**The annotated line**

"In diffusion-limited oxidation through an ¹⁶O oxide of thickness L, the labelled fraction of the oxygen flux into the silicon interface is φ = u/sinh u, with u = L/a and a = (D/k)^(1/2)."

Here D is the diffusivity of dissolved oxygen, and k is the rate, per labelled dissolved atom, at which label is lost to the network.

**At "labelled fraction": a problem to solve with this line**

Pure ¹⁸O₂ oxidises silicon at 1000 °C through an ¹⁶O oxide. These readings, with standard errors, were made for the exercise and rounded as data are:

- thickness: L = 100 nm, error 1 nm
- labelled fraction of the flux into the interface: φ = 0.960, error 0.004
- total flux of oxygen atoms into the interface: J = 7.0 × 10¹³ cm⁻² s⁻¹, error 2 × 10¹² cm⁻² s⁻¹

The dissolved oxygen at the gas side is assumed to be C₀ = 10¹⁷ atoms per cm³, two atoms per molecule, and is taken as free of error. Find a, D and k.

**At "diffusion-limited": what is held fixed**

Let z run from the gas side (z = 0) to the silicon (z = L). The premises are a steady state, constant L, the same D and solubility for all isotopic forms of O₂, and no return of label from the network. The interface consumes oxygen fast enough that its dissolved concentration there is set to zero.

Each ¹⁸O atom lost to the network is replaced in the molecule by an ¹⁶O atom. Exchange therefore leaves the total concentration C unchanged: C″ = 0, so C = C₀(1 − z/L) and J = DC₀/L.

**At "sinh": the missing integration**

The labelled concentration c obeys Dc″ = kc, or a²c″ = c, with c(0) = C₀ and c(L) = 0. Hence

c = C₀ sinh((L − z)/a)/sinh(L/a).

The labelled flux at the silicon is −Dc′(L) = DC₀/(a sinh u). Division by J gives φ = u/sinh u.

**At "fraction of the flux": zero over zero**

Both c and C vanish at z = L, yet their ratio has a limit there. With q = 1 − z/L,

c/C = sinh(uq)/(q sinh u) → u/sinh u as q → 0.

The labelled fraction of the dissolved oxygen thus tends to the labelled fraction of the flux.

**At "labelled": fraction of what?**

φ is not the share of entering label that arrives. The labelled flux entering at z = 0 is J u coth u, which exceeds J. The difference is balanced by ¹⁶O that diffuses out to the gas, with flux J(u coth u − 1). The share of entering label that reaches the silicon unexchanged is therefore

(u/sinh u)/(u coth u) = 1/cosh u.

Reading φ as 1/cosh u would give a = 348 nm from the present data, in place of the value found next.

**At "a": inverting the line**

The logarithmic derivative is

d ln φ/d ln u = 1 − u coth u = −S, with S = u coth u − 1.

Since tanh u < u for u > 0, S is positive. φ falls steadily from 1 towards 0, so each φ between these limits fixes one u. Numerical solution of u/sinh u = 0.960 gives u = 0.497. Then

- a = L/u = 201 nm
- D = JL/C₀ = 7.00 × 10⁻⁹ cm² s⁻¹
- k = D/a² = Ju²/(C₀L) = 17.3 s⁻¹

These are values of the model, since D and k rest on the assumed C₀.

**At "D/k": how the errors travel**

To first order, du/u = −(1/S) dφ/φ. Therefore

- da/a = dL/L + (1/S) dφ/φ
- dD/D = dJ/J + dL/L
- dk/k = dJ/J − dL/L − (2/S) dφ/φ

The sign of dL/L in the last line arises because L enters both D and a². The errors of D and a are thus correlated, and k must be traced back to the readings. For independent reading errors, the terms of each line add in quadrature. Here S = 0.0810, and the standard errors are

- a: 11 nm
- D: 2.1 × 10⁻¹⁰ cm² s⁻¹
- k: 1.9 s⁻¹

In k, the φ term contributes 10 %, the J term 2.9 % and the L term 1.0 %.

**At "φ": why a good reading gives a poorer length**

As u → 0, S/(1 − φ) → 2. The φ part of the error in a then tends to

δa/a = δφ/[2(1 − φ)].

The reading error is measured against the small deficit 1 − φ, not against φ. Exact inversion at φ minus and plus one standard error, with L held, gives a = 192 nm and 212 nm. The upper arm is the longer one.

The inferred a rises ever more steeply as φ approaches 1, as the exact inversion plotted here for L = 100 nm shows. The vertical lines mark φ one standard error below and above the reading, and the horizontal lines mark the corresponding values of a. The same error in φ would span a wider range of a if the reading lay closer to 1.

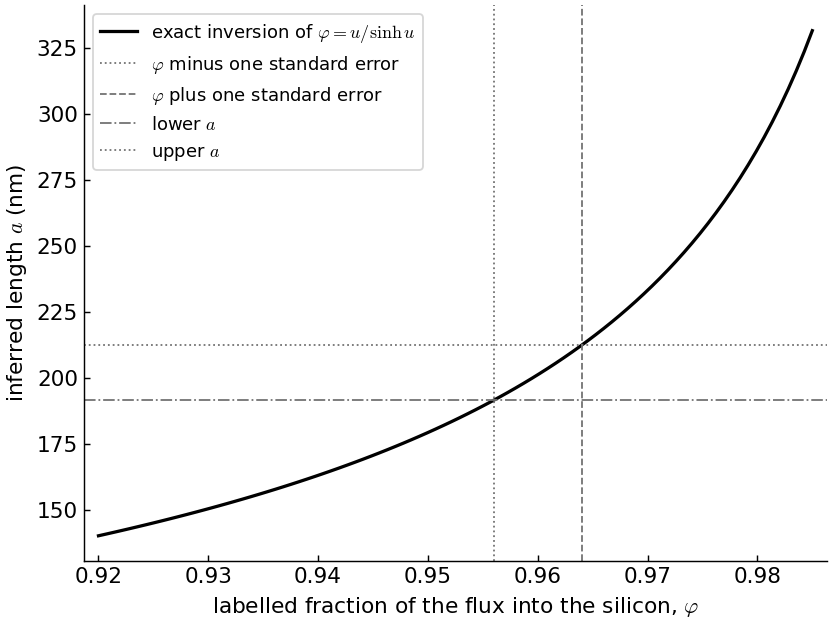

**At the result: check**

The readings were generated from a = 200 nm and an assumed D = 7 × 10⁻⁹ cm² s⁻¹, hence k = 17.5 s⁻¹. All three inferred values lie within one standard error of these.